# Kinetic secondary-electron yield from electronic stopping

## 1. Premises and general statement

The target fills the depths $z>0$. An ion enters at an angle $\theta$ from the normal, $0\le\theta<\pi/2$. The yield $g$ is the mean number of electrons emitted per ion, and $S_e>0$ is the electronic energy loss per unit path $s$.

1. The target is a homogeneous, semi-infinite random medium, with no channelling and no overlayer. The path is straight: $z=s\cos\theta$.
2. $S_e$ is constant along the path.
3. Electrons able to escape are created on the path at the mean rate $S_e/W$ per unit length. $W$ is the electronic energy loss per such electron, cascade electrons included. Electrons released by neutralisation of the ion or by recoil atoms are not counted in $g$.
4. An electron created at depth $z$ escapes with probability $Pe^{-z/L}$, where $0<P\le1$ and $P$, $L$ do not depend on $\theta$.

A depth interval $dz$ holds the path length $dz/\cos\theta$, so

$$g=\int_0^\infty\frac{S_e}{W\cos\theta}\,Pe^{-z/L}\,dz=\frac{P\,L\,S_e}{W\cos\theta}.\tag{1}$$

## 2. A hopping model

Keep premises 1–3 and replace premise 4 by a mechanism. Cut the target into layers $n=1,2,\dots$ of thickness $a$. One ion creates in each layer a mean number of electrons

$$\nu=\frac{S_e\,a}{W\cos\theta}.\tag{2}$$

The electrons move independently, with three constant positive rates:

- $w$: a hop to a given neighbouring layer;
- $\Gamma$: loss, meaning a fall below the vacuum level, in any layer;
- $k$: escape from layer 1 into the vacuum, without return.

Let $p_n$ be the probability that an electron now in layer $n$ eventually escapes. Then $g=\nu\sum_n p_n$.

Let $\lambda$ be the probability that an electron in layer $n+1$ reaches layer $n$ before it is lost. It does not depend on $n$, because the stack below each layer is the same. The first event is a hop towards the surface (success), a hop inward (two layers must then be regained, probability $\lambda^2$), or loss:

$$\lambda=\frac{w+w\lambda^2}{2w+\Gamma}\quad\Longleftrightarrow\quad\Gamma\lambda=w(1-\lambda)^2.\tag{3}$$

The two roots have product 1. With $r=\Gamma/w$, the root that is a probability is

$$\lambda=1+\frac r2-\sqrt{r+\frac{r^2}{4}},\qquad 0<\lambda<1.\tag{4}$$

An escaping electron passes through every layer above it, so $p_{n+1}=\lambda p_n$. The exponential depth dependence thus follows from the rates.

## 3. Reduction to two sites

Two escape probabilities are needed to fix the two constants $P$ and $L$. Keep layers 1 and 2, and absorb the deeper layers into site 2.

**Source.** An electron born in layer $n\ge2$ is present in layer 2 at some time with probability $\lambda^{n-2}$. Count it once, on first arrival. The sources are then

$$\nu_1=\nu,\qquad \nu_2=\nu\sum_{n\ge2}\lambda^{n-2}=\frac{\nu}{1-\lambda}.$$

**Loss.** A hop from layer 2 to layer 3 fails to return with probability $1-\lambda$. With (3), the effective loss rate of site 2 is

$$\Gamma^*=\Gamma+w(1-\lambda)=\frac{\Gamma}{1-\lambda}=\frac{w(1-\lambda)}{\lambda}.$$

The duration of an excursion does not affect whether the electron escapes. The reduction therefore leaves $p_1$, $p_2$ and $g$ unchanged.

**Solution.** Conditioning on the first event at each site gives

$$\begin{pmatrix}k+\Gamma+w&-w\\-w&w+\Gamma^*\end{pmatrix}\begin{pmatrix}p_1\\p_2\end{pmatrix}=\begin{pmatrix}k\\0\end{pmatrix}.\tag{5}$$

Since $w+\Gamma^*=w/\lambda$, the second row gives $p_2=\lambda p_1$. The first row then gives

$$p_1=\frac{k}{k+\Gamma^*}.$$

The two-site yield is

$$g=\nu_1p_1+\nu_2p_2=\frac{\nu\,p_1}{1-\lambda}=\frac{S_e}{W\cos\theta}\,\frac{a\,k}{\Gamma+k(1-\lambda)}.\tag{6}$$

## 4. Comparison with the general statement

Creation is uniform within a layer, so $p_n$ corresponds to the layer average of the escape law in premise 4:

$$\frac1a\int_{(n-1)a}^{na}Pe^{-z/L}\,dz=\frac{PL}{a}\left(1-e^{-a/L}\right)e^{-(n-1)a/L}.$$

Equating this to $p_1$ and $p_2$ fixes

$$L=\frac{a}{\ln(1/\lambda)}=\frac{a}{2\,\operatorname{arsinh}(\sqrt r/2)},\qquad P=p_1\,\frac{\ln(1/\lambda)}{1-\lambda}.\tag{7}$$

All deeper layers then match as well, both sequences being geometric with ratio $\lambda$. Here $P$ is the value extrapolated to $z=0$; premise 4 admits those rates for which $P\le1$. From (7),

$$PL=\frac{a\,p_1}{1-\lambda},$$

so **the two-site yield (6) equals (1) at any layer thickness**. The length $L$ is set by $a$ and the bulk ratio $\Gamma/w$. The surface rate $k$ enters through $P$.

Other identifications of $P$, at the same $L$, spoil the equality:

- Matching at the layer centres, $P=p_1/\sqrt\lambda$, multiplies (1) by $\sinh x/x$ with $x=a/2L$.
- Setting $P=p_1$ multiplies (1) by $(1-\lambda)/\ln(1/\lambda)$.

**Continuum limit.** Let $a\to0$ at fixed diffusion constant $D=wa^2$, lifetime $\tau=1/\Gamma$ and surface escape velocity $u=ka$. Both factors tend to 1, and

$$L\to\sqrt{D\tau},\qquad P\to\frac{u}{u+\sqrt{D/\tau}}.$$

## 5. Numbers: 200 keV B⁺ on clean silicon at 7° tilt

The ion has $Z_1=5$, mass $M=11$ amu and speed $v=\sqrt{2E_0/M}$ at entry energy $E_0$. The target has $Z_2=14$ and an assumed atom density $N$ of 5 × 10²² cm⁻³. Take the Lindhard–Scharff law as the stopping law of the model:

$$S_e=8\pi N a_0^2E_h\,\frac{Z_1^{7/6}Z_2}{\left(Z_1^{2/3}+Z_2^{2/3}\right)^{3/2}}\,\frac{v}{v_0},\qquad \frac{v}{v_0}<Z_1^{2/3}.\tag{8}$$

Here $a_0$, $E_h$ and $v_0$ are the Bohr radius, Hartree energy and Bohr velocity. The condition holds: $v/v_0=0.856$, against $Z_1^{2/3}=2.92$. At entry, $S_e=291$ eV/nm.

Assume $W=20$ eV, $a=1$ nm, $\Gamma/w=0.5$ and $k/w=0.1$. The values below belong to this model of silicon.

| Quantity | Value |
|---|---|
| $\lambda$ | 0.500 |
| $\Gamma^*/w$ | 1 |
| Sources $\nu_1$, $\nu_2$ | 14.6, 29.3 |
| Escape probabilities $p_1$, $p_2$ | 0.0909, 0.0455 |
| $L$ | 1.44 nm |
| $P$ | 0.126 |

As a check that uses no $\lambda$, solve a stack of 16 layers with a closed back face. Its equations are the first row of (5), then $(2w+\Gamma)p_n=w(p_{n-1}+p_{n+1})$ for $2\le n\le15$, and $(w+\Gamma)p_{16}=wp_{15}$.

| Route | Yield |
|---|---|
| Two sites, (6) | 2.664 |
| General formula (1) with (7) | 2.664 |
| 16 layers, matrix inversion | 2.664 |
| (1) with $P$ matched at layer centres | 2.717 |
| (1) with $P=p_1$ | 1.921 |

The tilt raises the yield by 0.751 % over normal incidence.

The plot below shows the yield from (1) divided by the two-site yield (6) for the three identifications of $P$, as $r=\Gamma/w$ varies at fixed $a=1$ nm and $k/w=0.1$. With (7) the ratio is 1 at every $r$, whereas matching at the layer centres gives too high a yield and $P=p_1$ too low a one, by factors of 1.02 and 0.721 at the tabulated $r=0.5$. Both errors vanish as $r\to0$, where $L$ spans many layers.

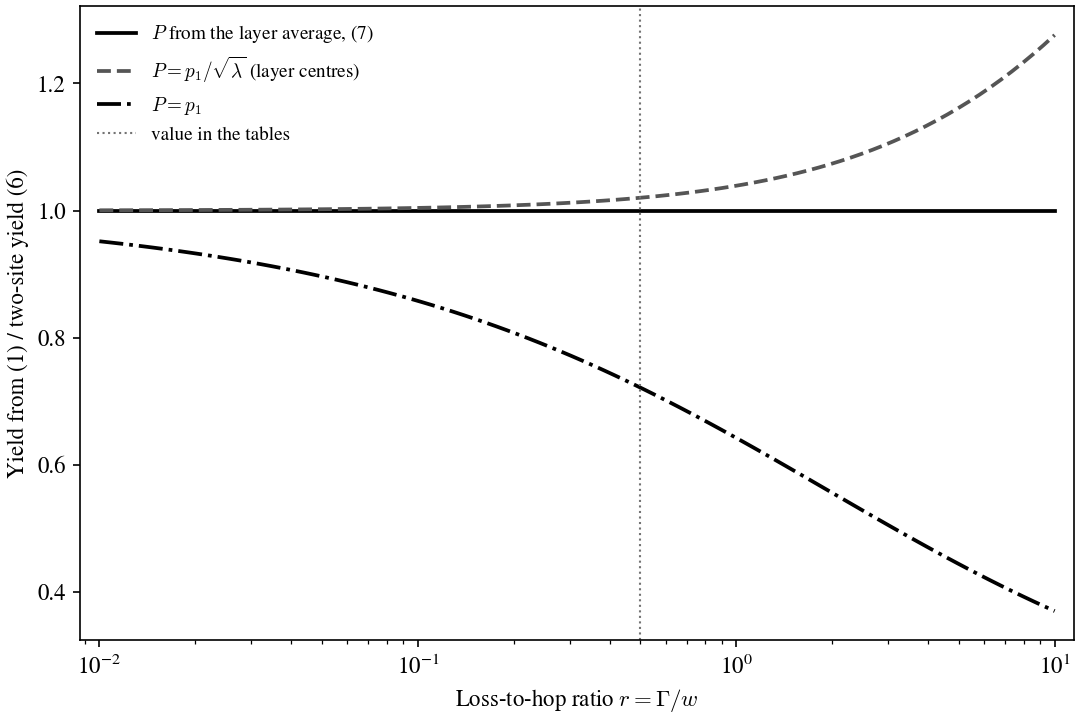

## 6. Condition for constant stopping

Drop premise 2. Let the ion slow down under (8), with nuclear energy loss set to zero. With $S_0$ the stopping at entry, $dE/ds=-S_0\sqrt{E/E_0}$ integrates to

$$E=E_0\left(1-\frac{s}{R_e}\right)^2,\qquad S_e(s)=S_0\left(1-\frac{s}{R_e}\right),\qquad R_e=\frac{2E_0}{S_0}.$$

Insert $S_e(s)$ in the integral (1) and end it at $z=R_e\cos\theta$. Relative to the constant-stopping yield,

$$\frac{g_{\rm slow}}{g}=\int_0^{1/\epsilon}(1-\epsilon y)\,e^{-y}\,dy=1-\epsilon\left(1-e^{-1/\epsilon}\right),\qquad\epsilon=\frac{L}{R_e\cos\theta}.\tag{9}$$

The relative reduction is below $\epsilon$, the fractional drop of $S_e$ over one escape depth. "Constant over the escape depth" therefore means $\epsilon\ll1$. In the model $R_e=1380$ nm, and slowing lowers the yield by 0.106 %.

## 7. Consequence for charging and dose

Suppose that every singly charged ion stays in the wafer, every emitted electron leaves for good, and no other charge crosses the surface. Each ion then adds $1+g$ elementary charges. A beam current $I_b$ charges the wafer at the rate

$$I=(1+g)\,I_b.$$

For $I_b=1$ mA the model gives $I=3.66$ mA. A current integrator that takes $I$ for the ion current overstates the dose by the factor $1+g$: the implanted dose is 27.3 % of the indicated one.